**Appendix: The velocity distribution from the derivative of a retarding-field characteristic**

**1. Premises and conventions**

A planar retarding-field analyser is set flush into a radio-frequency biased electrode. The z axis is normal to the electrode and points into the analyser. The entrance plane, with open area A, lies at the potential of the electrode, and all potentials inside the analyser are measured from it. The symbol e denotes the positive elementary charge. The derivation uses the following premises.

(a) The ions are of one species, with mass M and charge +e. They do not collide inside the analyser.

(b) Relative to the entrance plane, the potentials inside are constant in time and depend on z alone. The retarding plane has the potential V ≥ 0, which is the highest potential on the path to the collector.

(c) Of the ions energetic enough to cross the retarding plane, a fraction T reaches the collector. This transmission depends neither on the ion velocity nor on V.

(d) Each collected ion contributes the charge +e. Electrons from the plasma are kept from the collector, and no secondary electrons leave or reach it.

(e) The plasma and the sheath are periodic in time. Every current reading is an average over a whole number of radio-frequency periods.

By (e), the displacement current drops out of the reading: it is the time derivative of a periodic surface charge, and the integral of such a derivative over a whole number of periods is zero.

Let F(v_x, v_y, v_z) be the time-averaged velocity distribution of the incoming ions at the entrance plane, normalised to their number density. With v = v_z > 0, the distribution of the normal velocity is

f(v) = ∫∫ F(v_x, v_y, v) dv_x dv_y. (1)

The density and the flux of incoming ions are then

n = ∫₀^∞ f(v) dv,  Γ = ∫₀^∞ v f(v) dv. (2)

Both integrals are taken to be finite.

**2. The current that passes the retarding plane**

During a short time dt, ions with normal velocity between v and v + dv reach the entrance plane if they start within the distance v dt of it. They fill the volume A v dt, so their number is A v f(v) dv dt. This count is linear in the distribution, and it therefore holds for the time average as well. The rate of arrival in the interval dv is

dN/dt = A v f(v) dv. (3)

Inside the analyser the force has a z component alone, by (b). The transverse velocities are constant, and the energy of the normal motion is conserved separately:

M v(z)²/2 + e U(z) = M v²/2, (4)

where U(z) is the potential inside and v is the normal velocity at the entrance. An ion crosses the retarding plane if its normal kinetic energy there is still positive. Since V is the highest value of U, the condition is M v²/2 > eV, or v > v_V with

v_V = √(2(e/M)V). (5)

The potentials are static in the frame of the electrode, so this threshold is the same for ions that enter at any phase of the bias. Summing (3) over all ions above the threshold, and multiplying by the charge e and the transmission T, gives

I(V) = e A T ∫_{v_V}^∞ v f(v) dv. (6)

At V = 0 every incoming ion passes, and I(0) = e A T Γ.

**3. Differentiation**

The integration variable in (6) is changed from the velocity v to the voltage V′ that would just stop an ion of that velocity:

M v²/2 = eV′,  v dv = (e/M) dV′. (7)

The factor v in the integrand is absorbed by the change of variable. The lower limit v = v_V becomes V′ = V, and the current is

I(V) = (e² A T/M) ∫_V^∞ f(√(2(e/M)V′)) dV′. (8)

The voltage now stands in the lower limit alone. By the fundamental theorem of calculus, at every V > 0 for which f is continuous at v_V,

dI/dV = −(e² A T/M) f(v_V). (9)

The minus sign expresses that a higher retarding voltage removes ions from the current.

The same result follows from (6) by the Leibniz rule. The derivative of the integral with respect to its lower limit is −v_V f(v_V), and (5) gives dv_V/dV = e/(M v_V). In the product the two factors v_V cancel, which leaves (9).

Solved for the distribution, the result reads

f(v_V) = −(M/(e² A T)) dI/dV. (10)

The derivative, plotted against v_V, is thus proportional to the distribution of the normal velocity, without any further weight.

**4. Two energy distributions**

Let ε = M v²/2 be the energy of the normal motion, so that dε = M v dv. Two distributions over ε can be formed from the same f.

The flux energy distribution g_Γ counts ions that arrive per unit area and time. It is defined by g_Γ(ε) dε = v f(v) dv, hence

g_Γ(ε) = f(v)/M. (11)

The density energy distribution g_n counts ions present per unit volume. It is defined by g_n(ε) dε = f(v) dv, hence

g_n(ε) = f(v)/(M v) = g_Γ(ε)/v. (12)

Inserting (11) into (9) gives

dI/dV = −e² A T g_Γ(eV). (13)

The derivative therefore represents f as a function of v and g_Γ as a function of ε, which differ by the constant factor M. It does not represent g_n, because the factor 1/v in (12) varies along the energy axis.

The difference moves the maxima. Since v is proportional to √ε, the logarithm of (12) has the derivative

d ln g_n/dε = d ln g_Γ/dε − 1/(2ε). (14)

At a smooth maximum of g_n the left side vanishes, so d ln g_Γ/dε = 1/(2ε) > 0. The flux distribution is still rising there.

The energy in these formulas belongs to the normal motion. An ion with total kinetic energy ε_tot that arrives at the angle θ to the normal has v = √(2ε_tot/M) cos θ and enters the characteristic at ε = ε_tot cos²θ. The abscissa eV is the total energy for ions that arrive along the normal.

**5. Moments and finite voltage steps**

The density follows from (10) with dv_V = e dV/(M v_V):

n = ∫₀^∞ f dv = −(1/(e A T)) ∫₀^∞ (1/v_V) (dI/dV) dV. (15)

The weight 1/v_V in this integral is the one that separates g_n from g_Γ.

The mean normal energy per arriving ion is the average of ε over g_Γ. By (13) it equals −(e/I(0)) ∫₀^∞ V (dI/dV) dV. If the energy flux is finite, the product V I(V) tends to zero for large V, since eV I(V) is at most e A T times the energy flux carried by ions with ε > eV. Integration by parts then gives

⟨ε⟩_Γ = (e/I(0)) ∫₀^∞ I(V) dV. (16)

For two voltages V_a < V_b, subtracting the two forms of (8) gives

[I(V_a) − I(V_b)]/(V_b − V_a) = (e² A T/M) f̄, (17)

where f̄ is the mean of f(v_V) over the voltage interval from V_a to V_b, with equal weight for equal voltage steps. A difference quotient thus yields this mean for any step, including an interval in which f has an integrable singularity.

**6. A bimodal model distribution**

For ions behind an oscillating sheath, let the normal energy at the entrance plane be

ε = ε_c + w cos φ,  0 < w < ε_c, (18)

with φ distributed uniformly over the arriving ions. This is an assumed model of the modulation. The limits of the energy are ε₋ = ε_c − w and ε₊ = ε_c + w.

Because cos φ is even, φ can be restricted to the range from 0 to π, where the flux in dφ is Γ dφ/π. From |dε| = w sin φ dφ and w sin φ = √(w² − (ε − ε_c)²) follows

g_Γ(ε) = Γ/(π √(w² − (ε − ε_c)²)),  ε₋ < ε < ε₊. (19)

The root is largest at ε_c and vanishes at both limits. The distribution has its minimum at the centre and rises symmetrically to two integrable peaks at ε₋ and ε₊, so it is bimodal.

An ion passes the retarding plane if cos φ > x, where x = (eV − ε_c)/w. For −1 ≤ x ≤ 1 this means φ < arccos x, and the current is

I(V) = I₀ (arccos x)/π,  I₀ = e A T Γ. (20)

Below this range x is replaced by −1, which gives I = I₀; above it x is replaced by 1, which gives I = 0. Differentiation inside the range yields

dI/dV = −e I₀/(π √(w² − (eV − ε_c)²)), (21)

in agreement with (13) and (19).

The density requires the average of 1/v. With cos φ = 1 − 2 sin²(φ/2), the energy becomes

ε = ε₊ [1 − m sin²(φ/2)],  m = 2w/ε₊. (22)

Let v₊ = √(2ε₊/M), and let K(m) and E(m) be the complete elliptic integrals of the first and second kind with parameter m, that is, the integrals of (1 − m sin²θ)^(−1/2) and (1 − m sin²θ)^(1/2) over θ from 0 to π/2. Substituting θ = φ/2 gives

n = (Γ/π) ∫₀^π dφ/v = 2Γ K(m)/(π v₊). (23)

The mean energy of the ions present in a unit volume is the average of ε with the weight 1/v. Since ε/v is proportional to √ε, the same substitution gives

⟨ε⟩_n = ε₊ E(m)/K(m). (24)

For a voltage interval from V_a to V_b, with phases φ_a = arccos x_a and φ_b = arccos x_b, the share of the density is

D = (1/2) (1/K(m)) ∫_{φ_b}^{φ_a} dφ/√(1 − m sin²(φ/2)). (25)

The corresponding share of the flux is S = (φ_a − φ_b)/π = [I(V_a) − I(V_b)]/I₀.

**7. Numerical illustration: O₂⁺ at an electrode biased at 13.56 MHz**

The ion mass is M = 32.0 amu. The following parameters of the model are assumed: central energy ε_c = 60 eV, half-width w = 20 eV, ion flux Γ = 10¹⁵ cm⁻² s⁻¹, open area A = 5 mm², transmission T = 0.1, and an averaging time of 10 ms per reading. The averaging time contains 135600 periods of the bias, a whole number, as premise (e) requires.

The current without retardation is I₀ = 801 nA. At V = 50 V, equation (5) gives the threshold velocity v_V = 1.74 × 10⁴ m/s. The current (20) is 534 nA, and its derivative (21) is −14.7 nA/V. Equation (10) turns this derivative into

f(v_V) = 6.10 × 10¹⁰ s/m⁴.

Five current readings at equally spaced voltages cover the whole distribution. The table lists the difference quotient of each interval, the mean f̄ from (17), and the shares S and D.

| Interval (V) | −ΔI/ΔV (nA/V) | f̄ (s/m⁴) | Flux share S | Density share D |
|---|---|---|---|---|
| 40 to 50 | 26.7 | 1.11 × 10¹¹ | 0.333 | 0.384 |
| 50 to 60 | 13.4 | 5.53 × 10¹⁰ | 0.167 | 0.171 |
| 60 to 70 | 13.4 | 5.53 × 10¹⁰ | 0.167 | 0.157 |
| 70 to 80 | 26.7 | 1.11 × 10¹¹ | 0.333 | 0.289 |

The outer intervals have equal difference quotients, larger than those of the inner ones: the derivative shows the two peaks of the model with equal weight. In the density they are unequal, and the lower outer interval holds 1.33 times as many ions per unit volume as the upper one.

How far does the energy distribution of the ions present depart from the one that the derivative shows? The plot compares g_n/n with g_Γ/Γ for ε_c = 60 eV and w = 20 eV, and stops just short of the limits ε₋ and ε₊, where both diverge. The flux curve is symmetric about ε_c, whereas the density curve lies above it at low energies and below it at high energies; they cross at 57.4 eV, where v equals Γ/n.

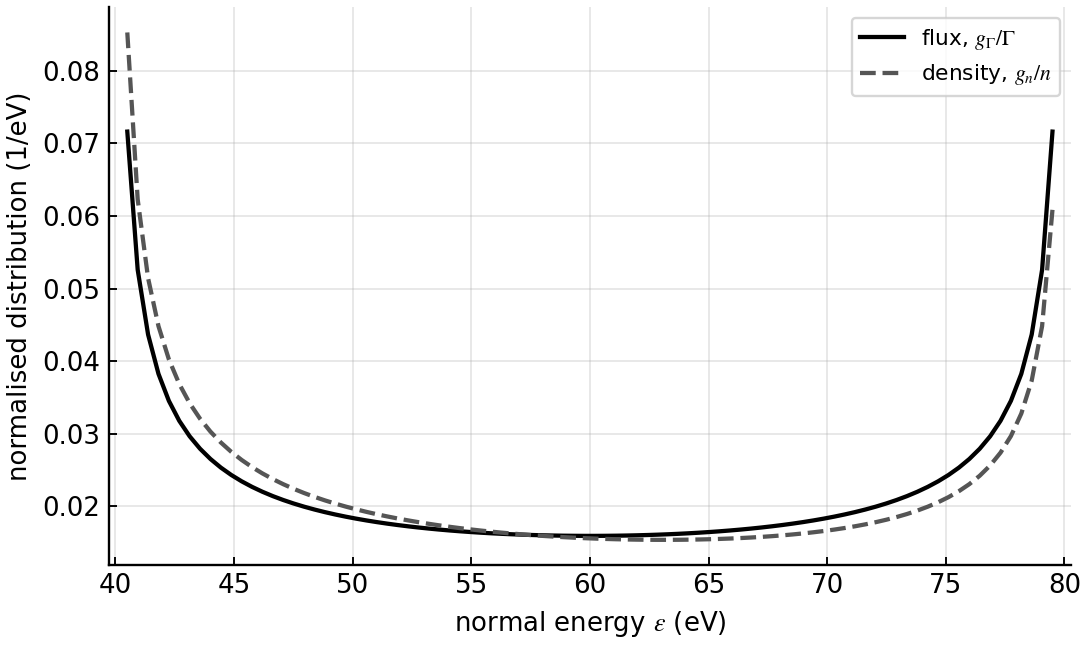

Equation (23) gives the density n = 5.37 × 10⁸ cm⁻³ of incoming ions at the entrance plane, and the mean normal velocity is Γ/n = 1.86 × 10⁴ m/s. The mean energy per arriving ion is ⟨ε⟩_Γ = ε_c = 60 eV, whereas the mean energy per ion present is ⟨ε⟩_n = 58.3 eV. Taking the measured derivative for the density energy distribution would assign the first of these means to the second quantity, and would overstate it by 1.72 eV.